Dear Clara,

When PdAl is annealed on GaAs, aluminium can enter the semiconductor while gallium enters the metal,
\begin{equation}
\mathrm{PdAl}+\mathrm{GaAs}\;\rightleftharpoons\;\mathrm{PdGa}+\mathrm{AlAs}.
\label{reaction}
\end{equation}
Let $x$ be the aluminium fraction on the group-III sites of the interlayer $\mathrm{Al}_x\mathrm{Ga}_{1-x}\mathrm{As}$, and $y$ the aluminium fraction on the corresponding sites of the film $\mathrm{PdAl}_y\mathrm{Ga}_{1-y}$. With ideal mixing on both sets of sites, equilibrium requires
\begin{equation}
\frac{x}{1-x}=K\,\frac{y}{1-y},\qquad
K=e^{-\Delta g/k_BT}=e^{-\Delta G^\circ/RT}.
\label{law}
\end{equation}
Here $\Delta g$ is the standard Gibbs energy of reaction (\ref{reaction}) per exchanged pair of atoms, products minus reactants, and $\Delta G^\circ=N_A\Delta g$ is the same quantity per mole:
\begin{equation}
\Delta g=g_{\mathrm{PdGa}}+g_{\mathrm{AlAs}}-g_{\mathrm{PdAl}}-g_{\mathrm{GaAs}}.
\label{dg}
\end{equation}
Each $g$ is the Gibbs energy per formula unit of a pure end member at the temperature and pressure of the anneal, in the crystal structure of the solution to which it belongs. A negative $\Delta g$ gives $K>1$, and then $x>y$.

Equation (\ref{law}) is one condition on two unknowns. The second condition is the aluminium balance, so the interlayer composition depends on $K$ and on the relative amounts of film and semiconductor that take part. I set up this balance first, because both derivations use it.

\section*{The aluminium balance}

Let $N_s$ group-III sites of the semiconductor and $N_m$ group-III sites of the film take part in the exchange. At the start the film is pure PdAl and the semiconductor is pure GaAs. After $n$ aluminium atoms have crossed into the semiconductor, $n$ gallium atoms have crossed into the film, and
\begin{equation}
x=\frac{n}{N_s},\qquad y=1-\frac{n}{N_m},\qquad 0\le n\le m,
\label{balance}
\end{equation}
where $m$ is the smaller of $N_s$ and $N_m$. With the amount ratio $r=N_s/N_m$ this reads
\begin{equation}
1-y=r\,x .
\label{line}
\end{equation}
For the law (\ref{law}), starting from pure phases costs no generality: any pair $(x,y)$ strictly between 0 and 1 is reached with the ratio $r=(1-y)/x$.

\section*{First derivation: minimum of the Gibbs energy}

At constant temperature and pressure, a closed system is in equilibrium where its Gibbs energy is smallest. For an ideal solution with fraction $u$ of one component, the Gibbs energy of mixing per site is $k_BT\,s(u)$ with
\begin{equation}
s(u)=u\ln u+(1-u)\ln(1-u),\qquad s'(u)=\ln\frac{u}{1-u}.
\label{mix}
\end{equation}
The Gibbs energy of the two phases together is therefore
\begin{align}
G={}&N_s\left[x\,g_{\mathrm{AlAs}}+(1-x)\,g_{\mathrm{GaAs}}\right]
+N_m\left[y\,g_{\mathrm{PdAl}}+(1-y)\,g_{\mathrm{PdGa}}\right]\nonumber\\
&+k_BT\left[N_s\,s(x)+N_m\,s(y)\right].
\end{align}
By (\ref{balance}), $N_sx=n$ and $N_m(1-y)=n$. The terms linear in the fractions then collect into $\Delta g$:
\begin{equation}
G(n)=N_s\,g_{\mathrm{GaAs}}+N_m\,g_{\mathrm{PdAl}}+n\,\Delta g
+k_BT\left[N_s\,s(x)+N_m\,s(y)\right].
\label{gibbs}
\end{equation}
I treat $n$ as continuous and differentiate, using $dx/dn=1/N_s$ and $dy/dn=-1/N_m$. The site numbers cancel, and
\begin{equation}
\frac{dG}{dn}=\Delta g+k_BT\left[\ln\frac{x}{1-x}-\ln\frac{y}{1-y}\right].
\label{slope}
\end{equation}
The minus sign before the second logarithm arises because the film loses the aluminium that the semiconductor gains.

The zero of (\ref{slope}) is the minimum we want. As $n\to0$, $x\to0$ and $y\to1$, so the slope tends to $-\infty$. As $n\to m$, either $x\to1$ or $y\to0$ (both if $N_s=N_m$), so the slope tends to $+\infty$. In between,
\begin{equation}
\frac{d^2G}{dn^2}=k_BT\left[\frac{1}{N_s\,x(1-x)}+\frac{1}{N_m\,y(1-y)}\right]>0,
\end{equation}
so the slope rises steadily and vanishes once. At that point
\begin{equation}
\ln\frac{x}{1-x}-\ln\frac{y}{1-y}=-\frac{\Delta g}{k_BT},
\end{equation}
and exponentiation gives (\ref{law}).

\section*{Second derivation: counting arrangements}

The second route counts atoms on sites. It does not presuppose the logarithmic form (\ref{mix}) of the mixing term.

Let $j$ be the integer number of aluminium atoms in the semiconductor. They can be placed on its $N_s$ sites in $\binom{N_s}{j}$ ways, and the $j$ gallium atoms in the film can be placed in $\binom{N_m}{j}$ ways. Suppose that every arrangement with the same $j$ has the same Gibbs energy, equal to a constant plus $j\,\Delta g$. The probability of $j$ is then proportional to
\begin{equation}
w_j=\binom{N_s}{j}\binom{N_m}{j}K^{\,j},\qquad 0\le j\le m .
\label{weight}
\end{equation}
Since $\binom{N}{j+1}(j+1)=\binom{N}{j}(N-j)$, successive weights obey
\begin{equation}
(j+1)^2\,w_{j+1}=q(j)\,w_j,\qquad q(j)=K(N_s-j)(N_m-j).
\label{recur}
\end{equation}
Multiply this by $\varphi(j+1)$, with any function $\varphi$, and sum over $j$. The boundary terms vanish because $j^2=0$ at $j=0$ and $q=0$ at $j=m$. With angle brackets for the average over (\ref{weight}),
\begin{equation}
\langle j^2\varphi(j)\rangle=\langle q(j)\,\varphi(j+1)\rangle .
\label{identity}
\end{equation}
The choice $\varphi=1$ gives
\begin{equation}
\langle j^2\rangle=K\,\langle (N_s-j)(N_m-j)\rangle ,
\label{finite}
\end{equation}
which holds for any numbers of sites. It already has the form of the law: on the left stands the number of pairs made of an aluminium atom in the semiconductor and a gallium atom in the film, and on the right the number of pairs of the opposite kind. What remains is to show that $j$ is sharp, so that averages of products become products of fractions.

Define $h(j)=j^2-q(j)$ for real $j$ between 0 and $m$, and let $N=N_s+N_m$. Then
\begin{equation}
h'(j)=2j+K(N-2j)\ge N\,\min(1,K),
\label{hprime}
\end{equation}
because $0\le 2j\le N$ makes $h'/N$ a weighted mean of 1 and $K$. Moreover $h(0)=-KN_sN_m<0$ and $h(m)=m^2>0$. Hence $h$ has a single zero $j_*$ in the interval.

Now choose $\varphi(j)=j-j_*$ in (\ref{identity}) and bring the terms with $j-j_*$ to one side:
\begin{equation}
\langle h(j)\,(j-j_*)\rangle=\langle q(j)\rangle .
\label{var}
\end{equation}
Since $h(j_*)=0$, the bound (\ref{hprime}) gives $h(j)(j-j_*)\ge N\min(1,K)\,(j-j_*)^2$. On the right, $q(j)\le KN_sN_m$. Together,
\begin{equation}
\langle (j-j_*)^2\rangle\le\max(1,K)\,\frac{N_sN_m}{N_s+N_m}.
\label{bound}
\end{equation}
Let $x_*=j_*/N_s$ and $y_*=1-j_*/N_m$. Division by $N_s^2$ yields
\begin{equation}
\left\langle\left(\frac{j}{N_s}-x_*\right)^2\right\rangle\le\frac{\max(1,K)}{N_s(1+r)} .
\label{spread}
\end{equation}
At fixed $r$ this tends to zero as the system grows, so the interlayer composition converges to $x_*$. The deviation of the film composition is $r$ times as large in magnitude, so it also vanishes and $y$ converges to $y_*$. Finally, $h(j_*)=0$ means
\begin{equation}
j_*^2=K(N_s-j_*)(N_m-j_*)\quad\Longrightarrow\quad
x_*(1-y_*)=K(1-x_*)\,y_* ,
\end{equation}
after division by $N_sN_m$. This is (\ref{law}) again.

\section*{Composition for a given film}

Insert (\ref{line}) into (\ref{law}) and multiply out:
\begin{equation}
r(1-K)\,x^2+K(1+r)\,x-K=0 .
\label{quad}
\end{equation}
The left side equals $rx^2-K(1-x)(1-rx)$. It is negative at $x=0$ and positive at the upper limit $x=\min(1,1/r)$, so one root lies between. For $K<1$ it is the positive root. For $K>1$ it is the smaller of two positive roots. For $K=1$ the equation is linear. All three cases are contained in
\begin{equation}
x=\frac{2K}{K(1+r)+\sqrt{K^2(1-r)^2+4rK}},\qquad y=1-r\,x .
\label{closed}
\end{equation}

As a model, take an anneal at 900 K and an assumed exchange energy $\Delta g=-100$ meV per pair. Then $K=3.63$. Let the film hold 2000 group-III sites per $\mathrm{nm}^2$ of contact area. The number of participating semiconductor sites per area, $\sigma_s$, is prescribed and sets $r$:

\begin{center}
\begin{tabular}{cccc}
$\sigma_s$ ($\mathrm{nm}^{-2}$) & $r$ & $x$ & $y$\\
\hline
500 & 0.250 & 0.924 & 0.769\\
2000 & 1 & 0.656 & 0.344\\
8000 & 4 & 0.231 & 0.0764
\end{tabular}
\end{center}

These compositions belong to the model, since they rest on the assumed $\Delta g$. They show how one value of $K$ gives different interlayers. In the limit $r\to0$, (\ref{line}) forces $y\to1$, and (\ref{law}) then forces $x\to1$ for any finite positive $K$. In the limit $r\to\infty$, $x\le1/r$ forces $x\to0$. The first and last rows are linked by a symmetry: the equation for $j_*$ is unchanged when $N_s$ and $N_m$ are interchanged, so $x(1/r)=1-y(r)$.

Aluminium fractions $x$ of the interlayer and $y$ of the film are plotted against the amount ratio $r$, with the temperature held at 900 K and the exchange energy at $\Delta g=-100$ meV. Both fall from near 1 to near 0 as more semiconductor takes part, and $x$ stays above $y$ throughout.

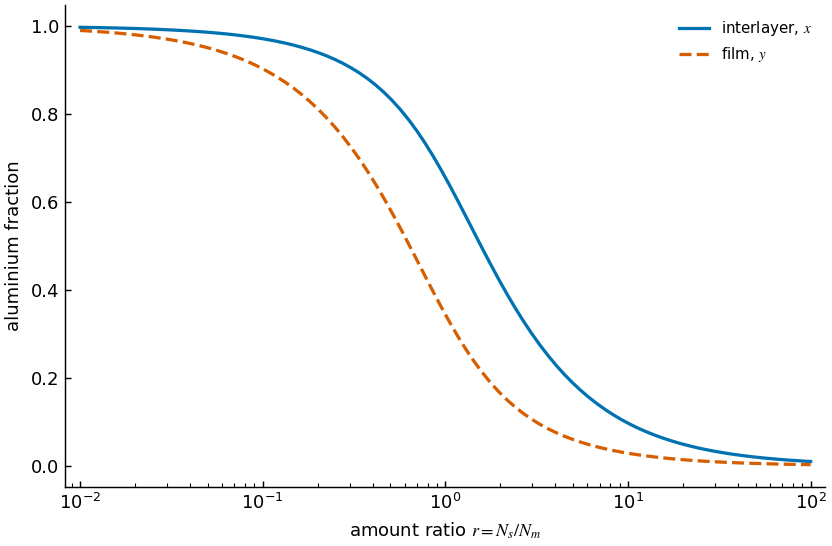

The bound (\ref{spread}) adds a statement about small areas. For a closed square patch of side 10 nm with the site densities of the first row, the root-mean-square deviation of the interlayer fraction from $x_*$ is at most 0.0076.

\section*{Reading the exchange energy from a sample}

If you measure both fractions after equilibration, (\ref{law}) can be inverted without knowing $r$:
\begin{equation}
\Delta g=-k_BT\,\ln\frac{x(1-y)}{(1-x)\,y}.
\label{inverse}
\end{equation}
For small independent errors with standard uncertainties $u_x$ and $u_y$, first-order propagation gives
\begin{equation}
u_{\Delta g}=k_BT\sqrt{\left[\frac{u_x}{x(1-x)}\right]^2+\left[\frac{u_y}{y(1-y)}\right]^2}.
\label{error}
\end{equation}
Suppose, as an invented reading at the same temperature, $x=0.88$ and $y=0.72$, each with standard uncertainty 0.02. Then $\Delta g=-81.3$ meV with a standard uncertainty of 17 meV. The interlayer contributes the larger share of this uncertainty, because $x(1-x)$ is smaller than $y(1-y)$ for these readings. The balance (\ref{line}) provides a separate check: the same readings require $r=0.318$, to be compared with the ratio of site numbers obtained from the layer thicknesses and site densities.

\section*{What each route assumes}

Both routes share these premises:
\begin{itemize}
\item Arsenic stays in the semiconductor and palladium in the film. Aluminium and gallium fill the group-III sites of both phases, without vacancies or antisite atoms.
\item The participating region is closed, its site numbers are fixed, and temperature and pressure are constant.
\item Each phase is a single solid solution across the compositions considered. No further phase forms.
\item Interface energy and the elastic energy of misfit are left out of $G$.
\item The exchange has reached equilibrium throughout the participating region. The depth of that region is an input, carried by $r$.
\end{itemize}

The first route assumes, in addition, that each phase has a uniform composition, that $n$ may be treated as continuous, and that the mixing term has the ideal form (\ref{mix}). It takes this logarithmic form as a premise. Its advantage is that other mixing terms can be inserted directly. If the phases have excess Gibbs energies $\Omega_s x(1-x)$ and $\Omega_m y(1-y)$ per group-III site, with constant $\Omega_s$ and $\Omega_m$, setting the slope to zero gives
\begin{equation}
k_BT\,\ln\frac{x(1-y)}{(1-x)\,y}=-\Delta g-\Omega_s(1-2x)+\Omega_m(1-2y)
\label{regular}
\end{equation}
at an interior minimum. The ratio inside the logarithm then generally varies with composition.

The second route assumes that every arrangement with the same $j$ has the same Gibbs energy, that this energy is linear in $j$, and that the arrangements follow the Boltzmann distribution. It does not presuppose the logarithmic mixing term, a uniform composition or a sharp value of $j$. The counting supplies the finite-size relation (\ref{finite}), and the bound (\ref{bound}) proves the sharpness.

This gives you a test of the shared model. Prepare films with different $r$, equilibrate them at one temperature and pressure, and form $x(1-y)/[(1-x)y]$ for each. Under the premises above the ratio equals $K$ in every film. A change with $r$ beyond the measurement uncertainty means that at least one premise fails.

Yours,

Martin